# Element-potential test for the appearance of a pure solid

## General statement

A gas at fixed temperature $T$ and total pressure $p$ holds species $i$ in amounts $n_i>0$. One unit of species $i$ contains $a_{ij}$ atoms of element $j$, and the totals $b_j$ are fixed. The gas is ideal, so with mole fractions $y_i$ and standard pressure $p^\circ$

$$\mu_i=g_i+RT\ln\frac{y_i\,p}{p^\circ}.$$

A pure solid $c$ with $a_{cj}$ atoms of element $j$ per formula unit has the molar Gibbs energy $g_c$, taken at the same $T$ and $p$. Its amount is $n_c\ge 0$. The columns of the matrix $a_{ij}$ of the gas species are linearly independent.

First let the gas reach equilibrium without the solid. Its Gibbs energy is then stationary under every change that keeps the $b_j$, which gives one multiplier $\lambda_j$ per element, the element potential:

$$\mu_i=\sum_j a_{ij}\lambda_j ,\qquad G=\sum_i n_i\mu_i=\sum_j b_j\lambda_j .$$

The independence of the columns makes the $\lambda_j$ unique.

Now form a trace $dn_c$ of solid from atoms of the gas, so that $\sum_i a_{ij}\,dn_i=-a_{cj}\,dn_c$. The change of the total Gibbs energy is

$$dG=\sum_i\mu_i\,dn_i+g_c\,dn_c=\Big(g_c-\sum_j a_{cj}\lambda_j\Big)dn_c=-RT\ln S_c\,dn_c,$$

$$S_c=\exp\frac{\sum_j a_{cj}\lambda_j-g_c}{RT}.$$

The element totals of gas and solid together stay fixed in this step. If $S_c>1$, the trace lowers $G$, and the gas alone is not the equilibrium state.

The converse needs finite amounts. Let primes denote any other state with the same $b_j$, with solid amount $n_c'$. The atom balance gives $\sum_i n_i'\mu_i=\sum_j\lambda_j(b_j-a_{cj}n_c')$, and therefore

$$G'-G=RT\sum_i n_i'\ln\frac{y_i'}{y_i}-n_c'\,RT\ln S_c. \tag{1}$$

Because $\ln z\ge 1-1/z$, the sum is at least $\sum_i n_i'(1-y_i/y_i')=0$. If $S_c\le 1$, both terms are non-negative and the gas alone is a minimum of $G$. Hence, when $c$ is the one candidate solid, it must form if and only if $S_c>1$.

## A model with one gas reaction

Consider silicon deposition from SiHCl₃ and H₂ at 1350 K and a total pressure of 100 kPa, with $p^\circ$ = 100 kPa. The model gas contains four species: SiHCl₃, SiCl₂, HCl and H₂. Three elements and four species leave one independent gas reaction,

$$\mathrm{SiHCl_3\rightleftharpoons SiCl_2+HCl}\qquad (K_1).$$

Solid silicon can form by

$$\mathrm{SiCl_2+H_2\rightleftharpoons Si(s)+2\,HCl}\qquad (K_2).$$

The zeros of Gibbs energy are solid Si, H₂ gas and Cl₂ gas, each in its standard state at this temperature. The pressure dependence of $g_{\rm Si}$ is left out of the model, so $g_{\rm Si}=0$. The remaining standard molar Gibbs energies are assumed parameters:

| Species | Assumed $g_i$ (kJ/mol) |
|---|---:|
| HCl | −100 |
| SiCl₂ | −215 |
| SiHCl₃ | −345 |

The standard reaction energies are 30 kJ/mol and 15 kJ/mol. With $K=\exp(-\Delta G^\circ/RT)$ they give $K_1$ = 0.0691 and $K_2$ = 0.263. All numerical results below belong to this model.

### Equilibrium without the solid

Let the feed contain $r$ moles of H₂ per mole of SiHCl₃. All amounts refer to one mole of SiHCl₃ fed. If $x$ moles decompose, the gas contains

$$n_{\rm SiHCl_3}=1-x,\quad n_{\rm SiCl_2}=n_{\rm HCl}=x,\quad n_{\rm H_2}=r,\quad N=1+r+x.$$

With $P=p/p^\circ$ the law of mass action reads

$$\frac{P\,x^2}{(1-x)(1+r+x)}=K_1 .$$

Put $k=x/r$, the ratio of HCl to H₂. Division by $r^2$ turns the condition into

$$qk^2+k=\frac{1+r}{r^2},\qquad q=1+\frac{P}{K_1}, \tag{2}$$

whose positive root is

$$k=\frac{-1+\sqrt{1+4q(1+r)/r^2}}{2q}.$$

The element potentials follow from three of the species:

$$\lambda_{\rm H}=\tfrac12\mu_{\rm H_2},\qquad \lambda_{\rm Cl}=\mu_{\rm HCl}-\lambda_{\rm H},\qquad \lambda_{\rm Si}=\mu_{\rm SiCl_2}-2\lambda_{\rm Cl}.$$

The fourth species satisfies $\mu_{\rm SiHCl_3}=\lambda_{\rm Si}+\lambda_{\rm H}+3\lambda_{\rm Cl}$ because the gas reaction is at equilibrium. Silicon has $a_{c,\rm Si}=1$ and no other atoms, so

$$S_{\rm Si}=\exp\frac{\lambda_{\rm Si}-g_{\rm Si}}{RT}
=K_2\,\frac{n_{\rm SiCl_2}\,n_{\rm H_2}}{n_{\rm HCl}^2}
=K_2\frac{r}{x}=\frac{K_2}{k}. \tag{3}$$

The total pressure cancels in the second expression, but it still acts through $k$.

### Onset

The right side of (2) falls as $r$ rises, while the left side rises with $k$. Thus $k$ falls and $S_{\rm Si}$ rises with the hydrogen ratio. The onset $S_{\rm Si}=1$ means $k=K_2$. Inserting this in (2) gives

$$m r^2-r-1=0,\qquad m=K_2+qK_2^2,$$

$$r^*=\frac{1+\sqrt{1+4m}}{2m}. \tag{4}$$

The model value is $r^*$ = 1.320. Two feeds, one on each side of it, give:

| Quantity | Hydrogen-poor feed | Hydrogen-rich feed |
|---|---:|---:|
| $r$ | 0.5 | 5 |
| $x$ without solid | 0.296 | 0.482 |
| $\lambda_{\rm Si}$ (kJ/mol) | −9.10 | 11.3 |
| $\lambda_{\rm H}$ (kJ/mol) | −7.18 | −1.46 |
| $\lambda_{\rm Cl}$ (kJ/mol) | −113 | −128 |
| $S_{\rm Si}$ | 0.445 | 2.73 |

The first feed leaves no solid at equilibrium. The second must deposit silicon.

The higher the total pressure, the less hydrogen the feed needs before silicon must form. The figure shows this through $S_{\rm Si}$ of the equilibrated gas without solid, plotted against $r$ for three total pressures at 1350 K with the same standard Gibbs energies. Each curve rises with $r$ and crosses $S_{\rm Si}=1$ at its own onset ratio $r^*$, which is 1.320 at 100 kPa.

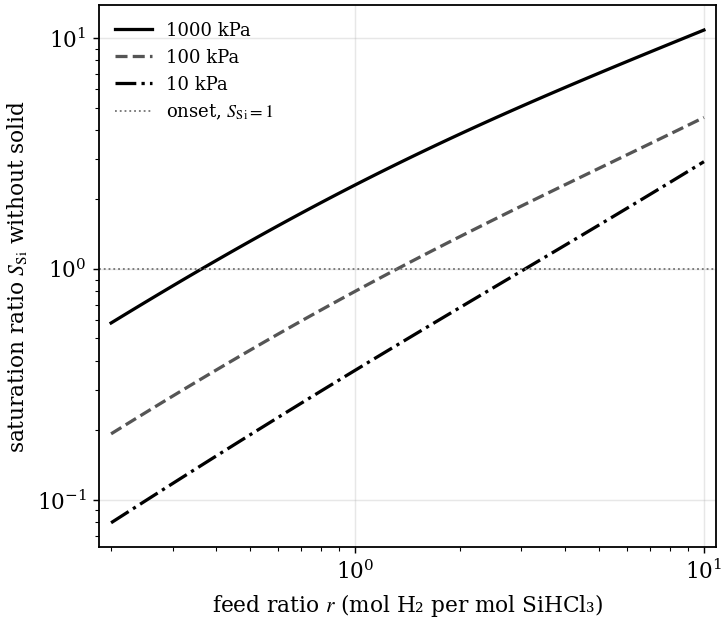

## Solution with the solid present

The prediction can be compared with the full equilibrium, in which both reactions are balanced. Let $v=n_{\rm HCl}/n_{\rm H_2}$ in the final gas, and measure the other amounts by the final amount of H₂:

$$w=\frac{n_{\rm SiCl_2}}{n_{\rm H_2}}=\frac{v^2}{K_2},\qquad
\tau=\frac{n_{\rm SiHCl_3}}{n_{\rm H_2}} .$$

The first equality for $w$ is its definition, and the second is the solid–gas equilibrium. The gas reaction gives

$$\tau(1+v+w+\tau)=\frac{P v^3}{K_1K_2},$$

$$\tau=\frac{-(1+v+w)+\sqrt{(1+v+w)^2+4Pv^3/(K_1K_2)}}{2}.$$

All three moles of chlorine atoms remain in the gas, hence $n_{\rm H_2}=3/(3\tau+v+2w)$. The silicon and hydrogen balances then give the amount of solid and the feed ratio:

$$n_c=\frac{v-w}{3\tau+v+2w},\qquad r=\frac{3+v-w}{3\tau+v+2w}. \tag{5}$$

This is the complete solution in closed form, with $v$ as parameter. The amount $n_c$ is positive precisely when $w<v$, that is, when $v<K_2$. At $v=K_2$ the solid vanishes, the final gas is the gas without solid at $k=K_2$, and $r$ in (5) equals $r^*$ in (4). The boundary found from the solid side is the one found from the element potentials.

For the hydrogen-rich feed, (5) gives $v$ = 0.138 and $n_c$ = 0.107 mol of silicon per mole of SiHCl₃ fed. The Gibbs energy changes by −0.592 kJ per mole of SiHCl₃ fed relative to the gas without solid. Equation (1) splits this change into two parts:

- The solid term $-n_cRT\ln S_{\rm Si}$ contributes −1.20 kJ/mol.
- The change of gas composition contributes 0.612 kJ/mol.

The initial driving force therefore overstates the total gain. As silicon leaves the gas, $\lambda_{\rm Si}$ falls until it equals $g_{\rm Si}$ and the saturation ratio of the final gas is one.

## What the test requires

**An equilibrated gas.** Suppose $x$ has an arbitrary value between zero and one. The reaction of SiCl₂ with H₂ then suggests the ratio $S_A=K_2r/x$. The reaction SiHCl₃ + H₂ ⇌ Si(s) + 3 HCl, with constant $K_1K_2$, suggests

$$S_B=K_1K_2\frac{(1-x)\,r\,(1+r+x)}{P x^3},\qquad
\frac{S_B}{S_A}=\frac{K_1(1-x)(1+r+x)}{P x^2}.$$

The two agree if and only if the gas reaction is at equilibrium. Before that, no single $\lambda_{\rm Si}$ represents all silicon-bearing species.

**Consistent energy zeros.** Let the zero for element $j$ be shifted so that $g_i\to g_i+\sum_j a_{ij}\kappa_j$ for the gas species and $g_c\to g_c+\sum_j a_{cj}\kappa_j$ for the solid. Then $\lambda_j\to\lambda_j+\kappa_j$, and $S_c$ is unchanged. The sign of one $\lambda_j$ has no meaning of its own. Here $\lambda_{\rm Si}>0$ signals deposition because $g_{\rm Si}$ was chosen as zero.

**Care with several candidate solids.** With several pure solids, the last term of (1) becomes a sum over them. If every $S_c\le1$, the gas alone is an equilibrium state. If some $S_c>1$, at least one solid must form, but it need not be the one whose ratio was computed.

A second solid form of silicon shows this. Let its molar Gibbs energy lie above that of the first by an assumed $\delta$ = 5 kJ/mol. In the hydrogen-rich gas without solid its saturation ratio is

$$S'_{\rm Si}=S_{\rm Si}\,e^{-\delta/RT},$$

which equals 1.75 and exceeds one. Once the first form is at equilibrium with the gas, $\lambda_{\rm Si}=g_{\rm Si}$, and the ratio of the second form is $e^{-\delta/RT}$ = 0.641. This is below one, so the second form is absent from the final equilibrium. With more than one candidate, the element potentials must be recomputed after a solid has been admitted, and the test repeated for the others.